# Pinning factor of a metal on SiO₂: a wrong attempt and its repair

**The attempt on this page is wrong.** It uses a density of gap states per electronvolt as though it were per joule, and so loses the interface dipole.

## Model and conventions

A metal fills $x<0$. The oxide's gap states form a sheet at $x=\delta$, separated from the metal by a charge-free layer of relative permittivity $\varepsilon_\mathrm{int}$. The premises are:

- The density $N$ per area and energy, spin included, is constant over the energies concerned.
- The states are filled up to the metal's Fermi level $E_F$, with a sharp edge. The sheet is neutral when filled to the charge neutrality level $E_\mathrm{CNL}$.
- All countercharge lies on the metal surface, and the field beyond the sheet is zero.

The elementary charge is $e>0$, and all levels are electron energies. The metal has work function $\Phi_M$. The neutrality level and the conduction band edge lie $\Phi_\mathrm{CNL}$ and $\chi$ below the oxide's vacuum level.

With the vacuum levels aligned, $E_F-E_\mathrm{CNL}$ equals the imposed mismatch $\Delta_0=\Phi_\mathrm{CNL}-\Phi_M$. After charge transfer it equals $\Delta$. The pinning factor is $S=\Delta/\Delta_0$.

For a metal on SiO₂ with few gap states we assume $N$ = 2 × 10¹² cm⁻² eV⁻¹, $\delta$ = 0.5 nm, $\varepsilon_\mathrm{int}$ = 4 and $\Delta_0$ = 1 eV. All numerical results belong to this model.

## The wrong attempt

**Line 1.** Treat sheet and metal as a capacitor, which gives

$$S=\frac{1}{1+a},\qquad a=\frac{e^2N\delta}{\varepsilon_0\varepsilon_\mathrm{int}}.$$

**Line 2.** List the numbers "in SI units": $e$ is 1.60 × 10⁻¹⁹, $\varepsilon_0$ is 8.85 × 10⁻¹², $\delta$ is 5.00 × 10⁻¹⁰ and, after converting cm⁻² to m⁻², $N$ is 2.00 × 10¹⁶.

**Line 3.** Multiply out to get $a_\mathrm{w}$ = 7.25 × 10⁻²¹, where the subscript marks a wrong value.

**Line 4.** Conclude, wrongly, that $S_\mathrm{w}$ falls short of 1 by 7.25 × 10⁻²¹, so that the barrier follows the metal's work function one to one.

## The symptom

Few gap states should give $S$ near 1, so the value alone does not expose the mistake. A count of the transferred charge does.

Line 4 leaves $\Delta\approx\Delta_0$. The sheet then holds $n=N\Delta$ = 2.00 × 10¹² extra electrons per cm²; the electronvolts cancel in this product. Across the separating layer, that charge produces an energy step $e^2n\delta/(\varepsilon_0\varepsilon_\mathrm{int})$ = 45.2 meV.

Yet Line 4 says that the levels moved by $\Delta_0-\Delta$ = 7.25 × 10⁻²¹ eV. These are two values for the same step, so **the answer contradicts its own charge**.

## The faulty line

Line 2 converts the area in $N$ and leaves the energy unconverted. A joule is the wider energy interval and holds more states:

$$N=\tilde N\ \mathrm{m^{-2}\,eV^{-1}}=\frac{\tilde N}{r}\ \mathrm{m^{-2}\,J^{-1}},\qquad r=\frac{1\ \mathrm{eV}}{1\ \mathrm{J}}.$$

Here $\tilde N$ is a pure number and $r$ = 1.602 × 10⁻¹⁹. The entry should have been 1.25 × 10³⁵ m⁻² J⁻¹. Had the units been carried along, Line 3 would have shown a leftover J/eV.

## The mended derivation

**Charge.** Filling the states from $E_\mathrm{CNL}$ to $E_F$ gives the sheet a charge per area

$$\sigma=-e\int_{E_\mathrm{CNL}}^{E_F}N\,dE=-eN\Delta.$$

**Field.** The metal carries $-\sigma$. By Gauss's law the field in the layer is $\mathcal{E}_x=-\sigma/(\varepsilon_0\varepsilon_\mathrm{int})$, so the sheet's potential relative to the metal is $V=-\mathcal{E}_x\delta=\sigma\delta/(\varepsilon_0\varepsilon_\mathrm{int})$.

**Level shift.** The oxide's electron levels move by

$$U=-eV=\frac{e^2N\delta}{\varepsilon_0\varepsilon_\mathrm{int}}\,\Delta=a\Delta.$$

For $\Delta>0$ the sheet is negative and $E_\mathrm{CNL}$ rises toward $E_F$.

**Self-consistency.** The remaining mismatch is $\Delta=\Delta_0-U=\Delta_0-a\Delta$. Hence

$$\boxed{S=\frac{1}{1+e^2N\delta/(\varepsilon_0\varepsilon_\mathrm{int})}}$$

The electron barrier, measured from $E_F$ to the conduction band edge, is

$$\Phi_B=\Phi_\mathrm{CNL}-\chi-S\,(\Phi_\mathrm{CNL}-\Phi_M),$$

so $d\Phi_B/d\Phi_M=S$.

**Units.** Since $1\ \mathrm{eV}=e\times1\ \mathrm{V}$, one power of $e$ cancels when the density is given per electronvolt:

$$e^2N=e\tilde N\ \mathrm{m^{-2}\,V^{-1}}.$$

Use either $e^2$ with the number per joule or a single $e$ with the number per electronvolt. Both give $e^2N$ = 0.00320 F/m², and therefore $a$ = 0.0452 and **$S$ = 0.957**.

The charge count now closes. The sheet holds 1.91 × 10¹² electrons per cm², whose step of 43.3 meV equals $\Delta_0-\Delta$.

## Size of the error

The slip multiplies $a$ by $r$. In the model, this makes $S$ too large by 4.52 %. The barrier is off by

$$\Phi_{B,\mathrm{w}}-\Phi_B=-(S_\mathrm{w}-S)\,\Delta_0,$$

so it comes out **too low by 43.3 meV**. The table adds two larger assumed densities, with the other parameters unchanged.

| $N$ (cm⁻² eV⁻¹) | Wrong $1-S_\mathrm{w}$ | Correct $1-S$ | Barrier too low by (meV) |
|---|---|---|---|
| 2 × 10¹² | 7.25 × 10⁻²¹ | 0.0433 | 43.3 |
| 2 × 10¹³ | 7.25 × 10⁻²⁰ | 0.311 | 311 |
| 2 × 10¹⁴ | 7.25 × 10⁻¹⁹ | 0.819 | 819 |

In each row the attempt misses practically the whole level shift. With few gap states that shift is less than a twentieth of the imposed mismatch; at the largest density it is more than four fifths.

The plot below shows the correct and the wrong pinning factor against $N$, for $\delta$ = 0.5 nm and $\varepsilon_\mathrm{int}$ = 4. The two nearly agree at low density, but $S$ falls through 1/2 where $a=1$, at $N$ = 4.42 × 10¹³ cm⁻² eV⁻¹, and tends to zero, while $S_\mathrm{w}$ stays indistinguishable from 1. The gap between the curves is the amount by which the barrier comes out too low, in units of $\Delta_0$.

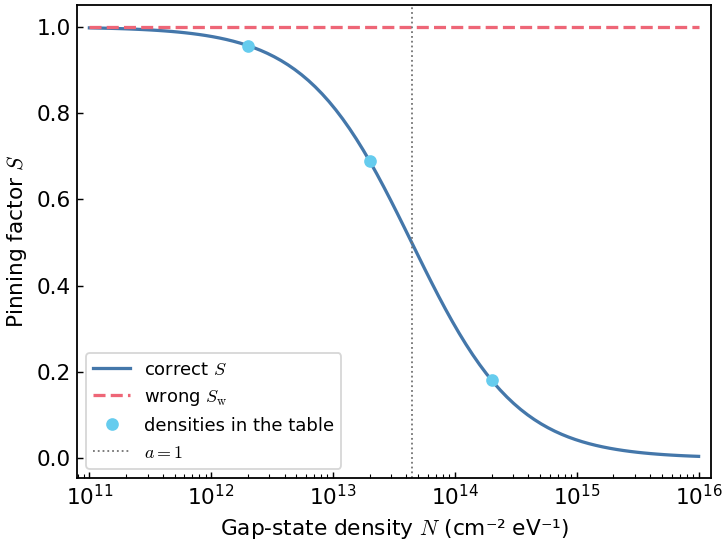

